Unit slope and contraction of staircase programming

A floating-gate cell receives rectangular control-gate pulses of equal duration, each higher than the one before by a fixed step D. Two results follow from ideal tunnelling. The threshold gain per pulse tends to D, so threshold against gate voltage acquires slope 1. Near this steady state, an error in the oxide field is multiplied at each pulse by a factor between 0 and 1. At each question, write down a prediction before reading the answer.

1. Premises and signs

The floating gate carries charge Q and has total capacitance C to all other electrodes. The control gate contributes the fraction α of C, with 0 < α < 1. All capacitances are constant. During a pulse the control gate is at V and every other terminal is at zero.

The tunnel oxide has thickness d and tunnelling area S. The silicon surface potential and the work-function offset are set to zero, so the whole floating-gate potential drops across the oxide. The field E is counted positive when the floating gate is positive relative to the silicon. Electrons then tunnel from the silicon to the floating gate, with current density of magnitude

J(E) = A E² exp(−B/E), with A > 0 and B > 0.

This is the ideal Fowler–Nordheim law. The constants A and B do not change from pulse to pulse. No charge passes through the dielectric between the two gates, and none moves between pulses. Pulse edges are instantaneous, and the first pulse starts with E > 0.

2. From charge to threshold

Charge balance on the floating gate gives its potential during a pulse:

V_FG = αV + Q/C.

The threshold is the control-gate voltage that brings the floating gate to a fixed turn-on potential under fixed read conditions. Let M be the threshold shift relative to a cell with Q = 0.

Predict: if Q becomes negative, does M rise or fall, and by how much?

Answer: it rises. To keep the floating gate at its turn-on potential, the extra control-gate contribution αM must cancel Q/C. Therefore

αM + Q/C = 0, so M = −Q/(αC).

Substituting Q/C = −αM into the potential and dividing by d gives

E = α(V − M)/d.   (1)

Gate voltage and threshold shift thus enter the field through their difference alone. Raising both by the same amount leaves the field unchanged.

3. The field during one pulse

Electrons arrive at the floating gate, so dQ/dt = −S J(E). With M = −Q/(αC), this becomes

dM/dt = S J(E)/(αC).

The gate voltage is constant within the pulse. Differentiating (1) gives

dE/dt = −(α/d) dM/dt = −S J(E)/(Cd).

Define K = SA/(Cd). Then

dE/dt = −K E² exp(−B/E).   (2)

Predict: which function of E grows linearly in time?

Answer: exp(B/E). Its time derivative follows from the chain rule:

d/dt exp(B/E) = exp(B/E) · (−B/E²) · dE/dt.

Inserting (2), the two exponentials cancel, the factors E² cancel, and the two minus signs make a plus:

d/dt exp(B/E) = BK.

Let x be the field at the start of the pulse, y the field at its end, and τ the duration. Integration from 0 to τ gives

exp(B/y) = exp(B/x) + c, with c = BKτ.   (3)

The constant c is positive and dimensionless. Solving for y defines the pulse map P:

y = P(x) = B / ln[exp(B/x) + c].   (4)

Because c > 0, equation (3) implies B/y > B/x, hence 0 < y < x. The field falls during the pulse because the arriving electrons lower the floating-gate potential.

4. From one pulse to the next

Number the pulses n = 1, 2, 3, and so on. Pulse n has gate voltage Vₙ = V₁ + (n − 1)D, start field xₙ and end field yₙ. The threshold shift after it is Mₙ, and M₀ is the shift before the first pulse.

Predict: what happens to the field when the next pulse begins?

Answer: no charge has moved, so the threshold shift is still Mₙ, while the gate voltage is higher by D. Equation (1) gives

xₙ₊₁ = α(Vₙ + D − Mₙ)/d = yₙ + δ, with δ = αD/d.

Combining this with (4) gives the complete recursion:

xₙ₊₁ = P(xₙ) + δ.   (5)

The threshold gain of pulse n also follows from (1). Since Vₙ is the same at both ends of the pulse,

gₙ = Mₙ − Mₙ₋₁ = (d/α)(xₙ − yₙ).   (6)

Replace yₙ by xₙ₊₁ − δ and use dδ/α = D:

gₙ = D − (d/α)(xₙ₊₁ − xₙ).   (7)

Predict: under what condition does a pulse raise the threshold by D?

Answer: by (7), precisely when the next pulse starts at the same field as the present one. A steady start field and a threshold gain D are therefore the same condition. It remains to show that such a field exists and that the staircase approaches it.

5. The slope of the pulse map

Take two pulses whose start fields differ slightly. The ratio of their end-field difference to their start-field difference is the derivative P′(x).

Predict: is this derivative larger or smaller than 1?

Answer: differentiate (3) with respect to x, holding c fixed:

−(B/y²) exp(B/y) P′(x) = −(B/x²) exp(B/x).

Dividing by the factor in front of P′ gives

P′(x) = (y/x)² exp(B/x − B/y).   (8)

Both factors are positive. Since y < x, the first is below 1. Since B/x < B/y, the exponent is negative and the second factor is also below 1. Hence

0 < P′(x) < 1 for every x > 0.

The physical content appears on comparing (8) with the tunnelling law:

P′(x) = J(y)/J(x).

The slope is the current density at the end of the pulse divided by that at its start. A higher start field drives more charge across, and this extra charge removes part of the initial difference.

6. Existence of one steady state

Let h(x) = x − P(x), the field drop during a pulse. A steady start field x* must satisfy x* = P(x*) + δ, which is

h(x*) = δ.   (9)

Predict: how many positive solutions does this equation have?

Answer: one. Three facts establish it.

First, h′(x) = 1 − P′(x) > 0, so h increases strictly.

Second, 0 < P(x) < x gives 0 < h(x) < x, so h(x) tends to 0 as x tends to 0 from above.

Third, as x grows without bound, exp(B/x) tends to 1 and P(x) tends to the finite value B/ln(1 + c). Thus h(x) grows without bound.

The continuous function h therefore takes the positive value δ at one and only one field x*. The corresponding end field is y* = x* − δ.

7. Approach to the steady state

Suppose that xₙ < x*. Because h increases, h(xₙ) < δ. Written out, this is xₙ < P(xₙ) + δ, so

xₙ < xₙ₊₁.

Predict: can the next start field overshoot x*?

Answer: no. P increases strictly, so

xₙ₊₁ = P(xₙ) + δ < P(x*) + δ = x*.

The start fields therefore rise and stay below x*. A rising bounded sequence has a limit, and continuity of P makes that limit satisfy (9). Uniqueness identifies it as x*.

If xₙ > x*, every inequality reverses: the start fields fall and approach x* from above. If xₙ = x*, they stay there. In all three cases xₙ₊₁ − xₙ tends to 0, and (7) yields

gₙ → D.

The gate voltage also rises by D from pulse to pulse. The slope of threshold against gate voltage therefore tends to

(Mₙ − Mₙ₋₁)/(Vₙ − Vₙ₋₁) → 1.

This is the unit-slope result. The constants A, B, C, S, α, d and τ affect the steady fields, but the limiting slope is 1 for every positive choice with α < 1.

8. The contraction factor

Define the start-field error eₙ = xₙ − x*. Subtracting the steady equation from (5) gives

eₙ₊₁ = P(xₙ) − P(x*).

Predict: by what factor is a small error multiplied?

Answer: by the slope at the steady state. For eₙ ≠ 0, the mean value theorem supplies a field ξₙ between xₙ and x* such that

eₙ₊₁ = P′(ξₙ) eₙ.

Since xₙ tends to x*, so does ξₙ. Continuity of P′ gives

eₙ₊₁/eₙ → λ = (y*/x*)² exp(B/x* − B/y*), with 0 < λ < 1.   (10)

With E₁ = x* for the field at pulse start and E₂ = y* for the field at pulse end, this reads

λ = (E₂/E₁)² exp(B/E₁ − B/E₂).

The same factor governs the threshold. By (1), Mₙ = Vₙ − d yₙ/α, while the steady line is Vₙ − d y*/α. The distance of the threshold above that line is

mₙ = (d/α)(y* − yₙ) = −(d/α) eₙ₊₁.   (11)

The last step uses yₙ − y* = xₙ₊₁ − x*. Since mₙ is a constant multiple of eₙ₊₁, its successive ratios also tend to λ. A start field that is too low corresponds to a threshold above the steady line.

9. Does a larger step contract faster?

Predict: if D is increased with all other parameters fixed, does λ rise or fall?

Answer: it falls. To prove this, use (3) to rewrite the exponential in (8):

exp(B/x − B/y) = exp(B/x)/[exp(B/x) + c] = 1/[1 + c exp(−B/x)].

Thus

P′(x) = (P(x)/x)² · 1/[1 + c exp(−B/x)].   (12)

The second factor decreases with x because exp(−B/x) increases. For the first factor, take the logarithmic derivative:

d/dx ln[P(x)/x] = P′(x)/P(x) − 1/x.

Multiplying (12) by x/P(x) gives

xP′(x)/P(x) = (P(x)/x)/[1 + c exp(−B/x)] < 1.

The logarithmic derivative is therefore negative, and P(x)/x decreases. Both factors in (12) fall as x rises, so P′ decreases strictly.

A larger D raises δ, and the increasing function h in (9) then requires a larger x*. Since λ = P′(x*), the factor λ becomes smaller.

The decrease of P′ also orders the approach. When xₙ lies below x*, so does ξₙ, and P′(ξₙ) > λ. The error ratios then lie above λ. From above x*, they lie below λ.

10. Numerical illustration: an EEPROM staircase

Consider a model EEPROM cell with an oxide of d = 9 nm and pulses of τ = 1 ms. The step is D = 0.5 V, the first gate voltage is V₁ = 12 V, and M₀ = 0.

The remaining parameters are assumed: A = 10⁻⁶ A/V², B = 25 V/nm, α = 0.7, and total capacitance per tunnelling area C/S = 0.02 F/m². The results below belong to this model cell.

Start with the two constants of the recursion. The field step is

δ = αD/d = 0.0389 V/nm.

Since K = A/[(C/S)d], the pulse constant is

c = BKτ = 1.39 × 10¹¹.

Solving (9) numerically, with P from (4), gives

x* = 0.9966 V/nm,
y* = 0.9577 V/nm.

Predict: does the first pulse gain more or less than D?

Answer: its start field is αV₁/d = 0.9333 V/nm, below x*. Because h increases, the gain in (6) is below D. Repeated use of (5) and (6) gives these values:

Pulse 1: V = 12 V, gain = 0.124 V, error ratio e₂/e₁ = 0.538
Pulse 2: V = 12.5 V, gain = 0.256 V, error ratio e₃/e₂ = 0.441
Pulse 3: V = 13 V, gain = 0.380 V, error ratio e₄/e₃ = 0.379
Pulse 4: V = 13.5 V, gain = 0.453 V, error ratio e₅/e₄ = 0.350
Pulse 5: V = 14 V, gain = 0.483 V, error ratio e₆/e₅ = 0.339
Pulse 6: V = 14.5 V, gain = 0.494 V, error ratio e₇/e₆ = 0.335

The gains rise toward D, and the error ratios fall toward the factor from (10):

λ = (y*/x*)² exp(B/x* − B/y*) = 0.333.

After pulse 6, equation (11) places the threshold 2.91 mV above its steady line. In the steady state, each further pulse raises the threshold by 0.5 V.

The step D is varied in the plot of the contraction factor λ, with d = 9 nm, τ = 1 ms and the assumed values of A, B, α and C/S held fixed. The curve falls throughout, so a larger step contracts a small field error more strongly at each pulse. The vertical line marks the step of the example, D = 0.5 V, where λ = 0.333.

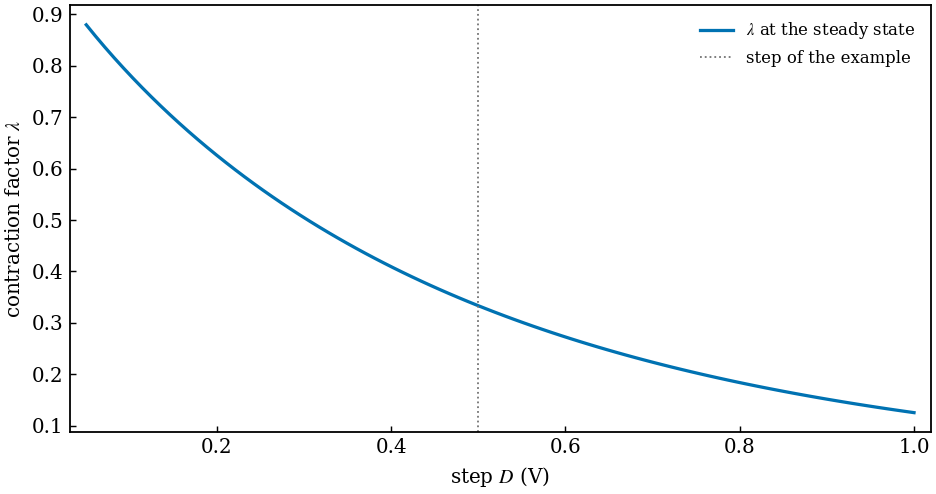

